ENERGY DEFECT OF SUPERPOSED SIMULTANEOUS COLLISIONS

1. Premises and conventions

A binary-collision Monte Carlo calculation of an implanted profile advances an ion through a series of two-body collisions. Let several atoms near one stretch of the path be collected into a group and treated as struck simultaneously. One such step is defined by five premises.

P1. Mechanics is classical and nonrelativistic. One projectile of mass M₁ meets n distinct atoms of arbitrary masses mᵢ, i = 1, …, n.

P2. The atoms are free and initially at rest in the laboratory frame.

P3. For each atom a two-body collision is solved as if the other atoms were absent. All n problems start from the same projectile momentum p. Problem i yields the momentum qᵢ given to atom i.

P4. Each two-body collision is elastic: it conserves momentum and kinetic energy between its asymptotic states. No electronic energy loss is included.

P5. The transfers are added as vectors. Atom i leaves with momentum qᵢ and the projectile with

    p′ = p − Q,   Q = Σ qᵢ.   (1)

Notation. The symbols p, p′, v, qᵢ and Q denote vectors, and the square of a vector is its scalar product with itself. The incoming velocity is v = p/M₁ = v₀ê, with speed v₀ and unit vector ê. Σ runs over the n atoms; Σ(i<j) runs over the n(n − 1)/2 pairs, each taken once. The kinetic energies are E = p²/(2M₁) for the incoming projectile, E′ = p′²/(2M₁) for the outgoing projectile and Tᵢ = qᵢ²/(2mᵢ) for recoil i.

By (1), p′ + Σ qᵢ = p: the step conserves momentum. Define its energy defect as final minus initial kinetic energy,

    ΔE = E′ + Σ Tᵢ − E.   (2)

Positive ΔE means that the step creates energy, negative ΔE that it destroys energy. The energy lost by the projectile is then

    L = E − E′ = Σ Tᵢ − ΔE.   (3)

2. One elastic transfer

In problem i the projectile leaves with p − qᵢ and the atom with qᵢ. By P2 and P4,

    (p − qᵢ)²/(2M₁) + qᵢ²/(2mᵢ) = p²/(2M₁).   (4)

Expand the square, cancel p²/(2M₁) and use p/M₁ = v:

    v·qᵢ = qᵢ²/(2M₁) + qᵢ²/(2mᵢ) = qᵢ²/(2μᵢ).   (5)

Here μᵢ = M₁mᵢ/(M₁ + mᵢ) is the reduced mass. Equation (5) is the elastic condition. It ties the forward component of qᵢ to its magnitude and contains no force law.

Where angles are used below, the force is further taken to be central and repulsive. Let bᵢ be the impact parameter and uᵢ the unit vector, perpendicular to ê, that points from the incoming line to atom i. In the centre-of-mass frame of the pair the projectile has momentum μᵢv₀ê. The collision keeps its magnitude and turns it through an angle θᵢ, 0 ≤ θᵢ ≤ π, away from the atom and within the plane of ê and uᵢ. It becomes μᵢv₀(ê cos θᵢ − uᵢ sin θᵢ).

A change of momentum is the same in all inertial frames, and the atom receives what the projectile gives up. With sᵢ = sin(θᵢ/2) and cᵢ = cos(θᵢ/2),

    qᵢ = μᵢv₀[(1 − cos θᵢ) ê + sin θᵢ uᵢ] = 2μᵢv₀sᵢ (sᵢê + cᵢuᵢ).   (6)

The last bracket is a unit vector, so |qᵢ| = 2μᵢv₀sᵢ. Both sides of (5) then equal 2μᵢv₀²sᵢ²: the transfer (6) is elastic for any θᵢ. The recoil energy is

    Tᵢ = [4M₁mᵢ/(M₁ + mᵢ)²] E sᵢ².   (7)

Since qᵢ²/(2M₁) = (mᵢ/M₁)Tᵢ, condition (5) gives the forward component as

    ê·qᵢ = (1 + mᵢ/M₁) Tᵢ/v₀.   (8)

Shifting an atom along ê changes neither bᵢ nor uᵢ, hence not qᵢ. The atoms of a group therefore need not lie in one plane for (6) to apply.

3. The defect

Step 1. Insert (1) into E′ and expand:

    E′ − E = [(p − Q)² − p²]/(2M₁) = −v·Q + Q²/(2M₁).   (9)

Step 2. By P3 the same v stands in all n conditions (5). Their sum is therefore

    v·Q = Σ qᵢ²/(2M₁) + Σ Tᵢ.   (10)

Step 3. Put (9) into (2) and eliminate v·Q with (10):

    ΔE = −Σ qᵢ²/(2M₁) − Σ Tᵢ + Q²/(2M₁) + Σ Tᵢ.

The recoil energies cancel, and with them every explicit target mass:

    ΔE = (Q² − Σ qᵢ²)/(2M₁).   (11)

Step 4. In Q² = (Σ qᵢ)·(Σ qⱼ) each square occurs once and each mixed product twice, so Q² = Σ qᵢ² + 2 Σ(i<j) qᵢ·qⱼ. Hence

    ΔE = (1/M₁) Σ(i<j) qᵢ·qⱼ.   (12)

This is the result. It rests on P1–P5, with no expansion in the angles and no choice of potential. It holds for any target masses, equal or unequal. The masses influence the values of the qᵢ through (6), but for given transfers the defect involves the projectile mass alone. For n = 1 the sum is empty and ΔE = 0.

The cancellation has a direct reading. Each atom gains the same energy in the superposed step as in its own two-body problem. The projectile takes all n transfers, and its energy is quadratic in their sum. The n separate balances account for the squares qᵢ²; none of them contains a mixed product.

The same reasoning removes the condition of rest in P2. Let atom i have initial velocity vᵢ. It gains vᵢ·qᵢ + qᵢ²/(2mᵢ), and its two-body balance reads

    −v·qᵢ + qᵢ²/(2M₁) + vᵢ·qᵢ + qᵢ²/(2mᵢ) = 0.

The total kinetic energy changes in the superposed step by

    −v·Q + Q²/(2M₁) + Σ [vᵢ·qᵢ + qᵢ²/(2mᵢ)].

Subtracting the n vanishing balances leaves (11), and so (12). Below, the atoms are again at rest.

4. Sign and bounds

Let φᵢⱼ be the angle between uᵢ and uⱼ, the difference in azimuth of two atoms about the path. From (6) and ê·uᵢ = 0,

    qᵢ·qⱼ = |qᵢ||qⱼ| (sᵢsⱼ + cᵢcⱼ cos φᵢⱼ).   (13)

Take both scattering angles strictly between 0 and π.

• Atoms on the same side, φᵢⱼ = 0: the bracket is cos[(θᵢ − θⱼ)/2], which is positive. The pair creates energy.

• Atoms on opposite sides, φᵢⱼ = π: the bracket is −cos[(θᵢ + θⱼ)/2]. The pair destroys energy when θᵢ + θⱼ < π.

• The pair contributes nothing when its transfers are perpendicular, that is, when cos φᵢⱼ = −tan(θᵢ/2) tan(θⱼ/2).

Now hold the θᵢ fixed and let the azimuths be independent and uniformly distributed. The mean of cos φᵢⱼ is zero, so the mean of qᵢ·qⱼ is the product of the forward components. With (8) and M₁v₀² = 2E,

    ⟨ΔE⟩ = Σ(i<j) (1 + mᵢ/M₁)(1 + mⱼ/M₁) TᵢTⱼ/(2E).   (14)

For random azimuths the mean defect is thus non-negative and of fourth order in small scattering angles. For fixed azimuths the term in cos φᵢⱼ survives in (13), and that term is of second order.

For bounds, define D = Σ qᵢ²/(2M₁) = Σ (mᵢ/M₁)Tᵢ. Equation (11) reads ΔE = Q²/(2M₁) − D, and Q² ≥ 0 gives a lower bound. The identity

    n Σ qᵢ² − Q² = Σ(i<j) (qᵢ − qⱼ)² ≥ 0

gives Q²/(2M₁) ≤ nD and so an upper bound. Together,

    −D ≤ ΔE ≤ (n − 1)D.   (15)

The upper bound is reached when all transfers are equal. The lower bound is approached as the transfers cancel one another. The scale D is the recoil energy weighted by the ratio of target mass to projectile mass.

5. Dependence on the grouping

Split the atoms into two subgroups I and II, with summed transfers Q_I and Q_II. A pair lies within I, within II, or has one member in each. The pairs of the last kind add up to Q_I·Q_II, so (12) becomes

    ΔE = ΔE_I + ΔE_II + Q_I·Q_II/M₁,   (16)

where ΔE_I and ΔE_II are the sums (12) over the two subgroups.

Alternatively, apply subgroup I first and then recompute the transfers of II from the updated momentum p − Q_I. Call the new transfers kᵢ. They obey (5) with v replaced by v − Q_I/M₁:

    v·kᵢ = kᵢ²/(2μᵢ) + Q_I·kᵢ/M₁.   (17)

Repeat Steps 1 to 3 with these transfers. The last term of (17), summed over II, adds Q_I·(Σ kᵢ)/M₁ to the right side of (10). It enters ΔE with a minus sign and cancels the cross term of (16).

The defect of two successive groups is therefore the sum of their internal defects, each formed with the transfers actually applied. By induction, a chain of one-atom groups has no defect. The defect comes from the use of one and the same incoming momentum for several collisions in P3.

6. Equal atoms at equal distance from the path

Let all atoms have mass M₂, the same interaction with the projectile and the same impact parameter b. They then share θ, s, c, μ, |qᵢ| = q and the recoil energy T. Define

    A = M₂/M₁,   G = (Σ uᵢ)²,   0 ≤ G ≤ n².

The number G contains all that is needed about the azimuths. From (6), Q = q(ns ê + c Σ uᵢ), so Q² = q²(n²s² + Gc²). Also Σ qᵢ² = nq² and q²/(2M₁) = AT. Equation (11) gives

    ΔE = AT (n²s² + Gc² − n).   (18)

Call the group balanced if Σ uᵢ = 0, that is, G = 0. The transverse transfers then cancel and p′ lies along ê. Equations (18) and (3) become

    ΔE = −nAT (1 − ns²),   (19)

    L = nT [1 + A(1 − ns²)].   (20)

A balanced group destroys energy when s² < 1/n. For θ → 0 the ratio ΔE/D tends to −1, with D = nAT: the lower bound in (15) is approached.

Equation (18), divided by D, gives ΔE/D = ns² + (G/n)c² − 1, which is plotted against θ for n = 6 and four values of G. The balanced group starts at the lower bound −1 and destroys energy up to θ = 0.841 rad, whereas atoms all on one side, G = n², stay at the upper bound n − 1 for every angle. At weak scattering the ratio tends to zero only for G = n; at θ = π all transfers are equal and the curves meet at the upper bound.

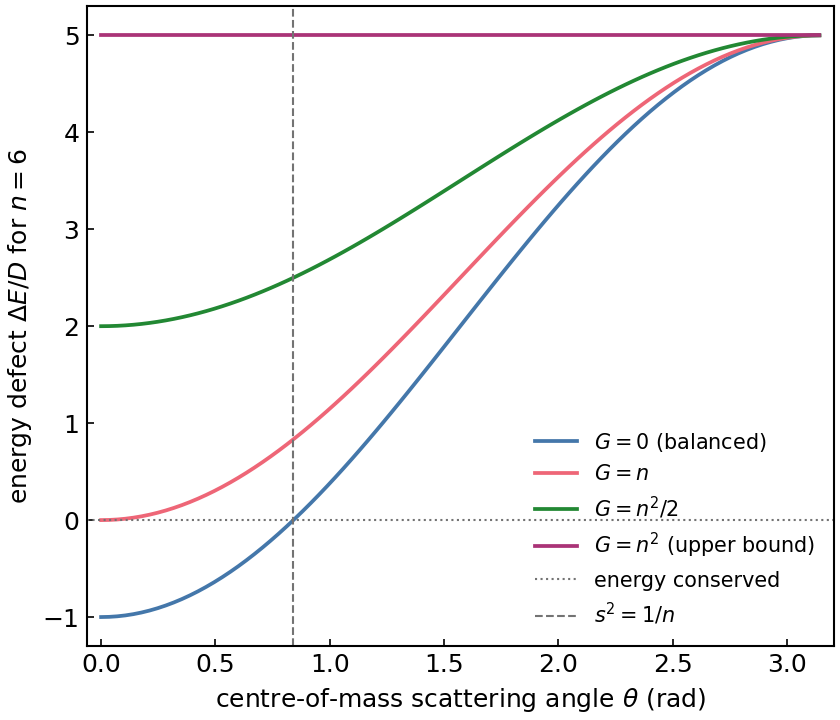

Equation (8) locates the missing energy. In each two-body problem v₀ ê·qᵢ = T + AT. The forward transfer pays for the recoil energy T and for the term q²/(2M₁) = AT, which at small θ is the energy of the projectile's own sideways motion. Superposition in a balanced group cancels that sideways motion but keeps all n forward transfers. At small θ the amount nAT is thus taken from the forward motion and given to no particle.

7. Comparison with the many-body motion at weak scattering

Equation (12) fixes the error in the total energy. To assign it to the projectile or to the recoils, a reference motion is needed.

P6. The reference motion follows Newton's equations for all n + 1 particles together. A potential εV(r) acts between the projectile and each atom, and no force acts between atoms. V is central, repulsive, smooth for r > 0 and decays exponentially. All bᵢ are positive. Results are expanded in the strength ε at fixed p and bᵢ.

At order zero the projectile moves on a straight line at speed v₀ and the atoms stay at rest. Let z be the projectile's coordinate along ê, measured from its closest approach to atom i, and r = √(bᵢ² + z²). To first order the force on that atom is

    −εV′(r) (bᵢuᵢ − zê)/r,

with V′ = dV/dr. Integrate over time with dt = dz/v₀. The part along ê is odd in z and drops out:

    qᵢ = εgᵢuᵢ + O(ε²),   gᵢ = −(bᵢ/v₀) ∫ [V′(r)/r] dz,   (21)

where z runs from −∞ to ∞. No other atom appears in (21). It therefore holds both in the reference motion and in the separate two-body problem. Comparison with (6) gives θᵢ = εgᵢ/(μᵢv₀) + O(ε²).

In both descriptions the recoil energy is ε²gᵢ²/(2mᵢ) + O(ε³). The reference motion conserves energy, so its projectile loss is the sum of its recoil energies:

    L_ref = Σ Tᵢ + O(ε³).   (22)

The superposed step gives instead L = Σ Tᵢ − ΔE, where by (12) and (21)

    ΔE = (ε²/M₁) Σ(i<j) gᵢgⱼ cos φᵢⱼ + O(ε³).

Thus L − L_ref = −ΔE + O(ε³). At order ε² the whole defect is an error in the projectile's energy, and ε² is also the order of the loss itself. For the equal atoms of Section 6, divide (3) by nT, use (18) and let s → 0:

    L/L_ref → 1 + A(1 − G/n)   as ε → 0.   (23)

The relative error does not vanish with the strength of the scattering unless G = n. A balanced group overstates the loss by the factor 1 + M₂/M₁. A group with G > n understates it.

8. Restoring the energy balance

Two modifications of the transfers are examined for a balanced group. Both keep rule (1), so both conserve momentum.

(a) Common factor. Replace every qᵢ by λqᵢ. By (9) the change of total kinetic energy is

    −λ v·Q + λ² [Q²/(2M₁) + Σ Tᵢ].

At λ = 1 this is ΔE, so the square bracket equals v·Q + ΔE. The nonzero root is λ = v·Q/(v·Q + ΔE). By (10), v·Q = nT(1 + A); by (19), v·Q + ΔE = nT(1 + nAs²). With energy restored, the loss equals the sum of the scaled recoil energies:

    λ = (1 + A)/(1 + nAs²),   L_λ = λ² nT.   (24)

For weak scattering L_λ/L_ref → (1 + A)². This rule conserves energy and momentum, yet its loss lies further from (22) than the uncorrected one. It rescales the transverse transfers, which by (21) were already correct at first order.

(b) Forward component. Keep the transverse transfers q⊥uᵢ, where q⊥ = μv₀ sin θ, and replace each forward component by a common unknown w. Then Q = nwê, and by (9) energy conservation requires

    −nv₀w + n²w²/(2M₁) + n(q⊥² + w²)/(2M₂) = 0.

Multiply by 2M₂/n:

    (1 + nA) w² − 2M₂v₀w + q⊥² = 0.   (25)

Real roots exist for (1 + nA)q⊥² ≤ M₂²v₀². Take the root that vanishes with q⊥, so that no force means no transfer:

    w = q⊥²/{M₂v₀ + √[M₂²v₀² − (1 + nA)q⊥²]},
    L_w = n(q⊥² + w²)/(2M₂).   (26)

For θ → 0, q⊥/q → 1 and w approaches q²/(2M₂v₀), whereas (5) gives the original forward component q²/(2μv₀). Their ratio tends to μ/M₂ = 1/(1 + A). Since w is of second order in θ, L_w/(nT) → 1. Rule (b) conserves energy and momentum and agrees with (22) at order ε².

9. Numerical illustration: the axis of a six-row silicon channel

Geometry. Model silicon as a rigid diamond lattice of cubic constant a, whose atoms recoil freely as in P2. The sites are a face-centred cubic lattice through the origin and its copy shifted by (a/4)(1, 1, 1). Along ê = (1, 1, 0)/√2 the atoms form rows of period d = a/√2.

The channel axis is the line through (0, 0, 5a/8) along ê. The model includes the six rows that bound this channel, one atom of each per period. Subtracting from each site its foot point on the axis gives the offset bᵢuᵢ. In cubic coordinates:

    subgroup | site in units of a | offset in units of a/8
    I | (0, 0, 1) | (0, 0, 3)
    I | (1/4, −1/4, 3/4) | (2, −2, 1)
    I | (−1/4, 1/4, 3/4) | (−2, 2, 1)
    II | (1/4, 1/4, 1/4) | (0, 0, −3)
    II | (1/2, 0, 1/2) | (2, −2, −1)
    II | (0, 1/2, 1/2) | (−2, 2, −1)

All six offsets have length b = 3a/8, so Section 6 applies. Subgroup I lies in one plane perpendicular to the axis and subgroup II in a plane d/2 further on. The unit vectors of I add up to (0, 0, 5/3) and those of II to (0, 0, −5/3). Each subgroup has G = 25/9, and the six atoms together are balanced.

Treat the six atoms of one period as one group. Equation (19) gives

    ΔE = −6AT (1 − 6s²).   (27)

The parts of this defect in (16) follow from (18) with n = 3, and from Q_I and Q_II, which have equal forward components 3qs and opposite transverse components of magnitude (5/3)qc:

    ΔE_I = ΔE_II = AT [9s² + (25/9)c² − 3],
    Q_I·Q_II/M₁ = 2AT [9s² − (25/9)c²].   (28)

In the sum (16) the terms in c² cancel, and (27) is recovered.

Interaction. Assume a screened Coulomb potential of screening length ℓ, at full strength ε = 1:

    V(r) = (κ/r) exp(−r/ℓ),   κ = Z₁Z₂e²/(4πε₀).   (29)

Z₁ and Z₂ are the atomic numbers of projectile and target, e is the elementary charge and ε₀ the vacuum permittivity. The energy of relative motion is Eᵣ = μv₀²/2. The classical scattering integral for a central potential is

    θ = π − 2b ∫ dr/{r² √[1 − V(r)/Eᵣ − b²/r²]},

taken from the turning point r₀, where the radicand vanishes, to ∞. Substitute r = r₀ cosh t. The radicand becomes (b/r₀)² tanh²t (1 + h), with

    h(t) = r₀² [V(r₀) − V(r₀ cosh t)]/(Eᵣb² tanh²t).

Also dr/r² = tanh t dt/(r₀ cosh t), and the integral of 1/cosh t from 0 to ∞ is π/2. Hence

    θ = 2 ∫ [1 − (1 + h)^(−1/2)] dt/cosh t,   t from 0 to ∞.   (30)

The integrand is finite at t = 0, and θ is found from (30) by quadrature. For the potential (29), the first-order impulse (21) is g = 2κK₁(b/ℓ)/(v₀ℓ), with K₁ the modified Bessel function of the second kind. The first-order angle is therefore

    θ⁽¹⁾ = κK₁(b/ℓ)/(ℓEᵣ).   (31)

Data. The projectile is a boron ion with Z₁ = 5 and M₁ = 11 amu, moving on the axis with E = 1 keV. The target atoms have Z₂ = 14 and M₂ = 28 amu. The lattice constant a = 0.54 nm and the screening length ℓ = 0.035 nm are assumed parameters, so the results are those of the model.

One collision. The data give A = 2.545, b = 0.2025 nm, d = 0.382 nm and Eᵣ = 718 eV. Equation (30) yields θ = 0.00676 rad, against 0.00682 rad from (31). With the value from (30), s² = 1.14 × 10⁻⁵, and (7) gives T = 9.25 meV.

The six-atom step. Since s² < 1/6, the defect is negative. Per period:

    energy given to the recoils, 6T: 55.5 meV
    energy lost by the projectile, L from (20): 197 meV
    energy defect, ΔE from (27): −141 meV

The projectile loses 3.55 times the energy that the recoils receive. This matches the weak-scattering limit 1 + A = 3.55 of (23).

Origin of the defect. By (28), each three-atom plane contributes −5.23 meV, and the cross term between the planes contributes −131 meV. The cross term is the fraction 0.926 of the whole. It is the term that Section 5 removes when the second plane is recomputed from the updated momentum.

Corrections. Rule (a) needs λ = 3.54 and raises the loss to L_λ = 697 meV. Rule (b) multiplies each forward transfer by 0.282 and gives L_w = 55.5 meV, which agrees with 6T to better than one part in a thousand.

Rate along the channel. The balanced step leaves the projectile moving along the axis, so the same configuration recurs in every period and the defects add with one sign. At the stated energy the uncorrected superposition slows the ion at the rate L/d = 0.515 eV/nm. The recoils receive 6T/d = 0.145 eV/nm. The remainder, −ΔE/d = 0.370 eV/nm, is the energy destroyed by the pair sum (12).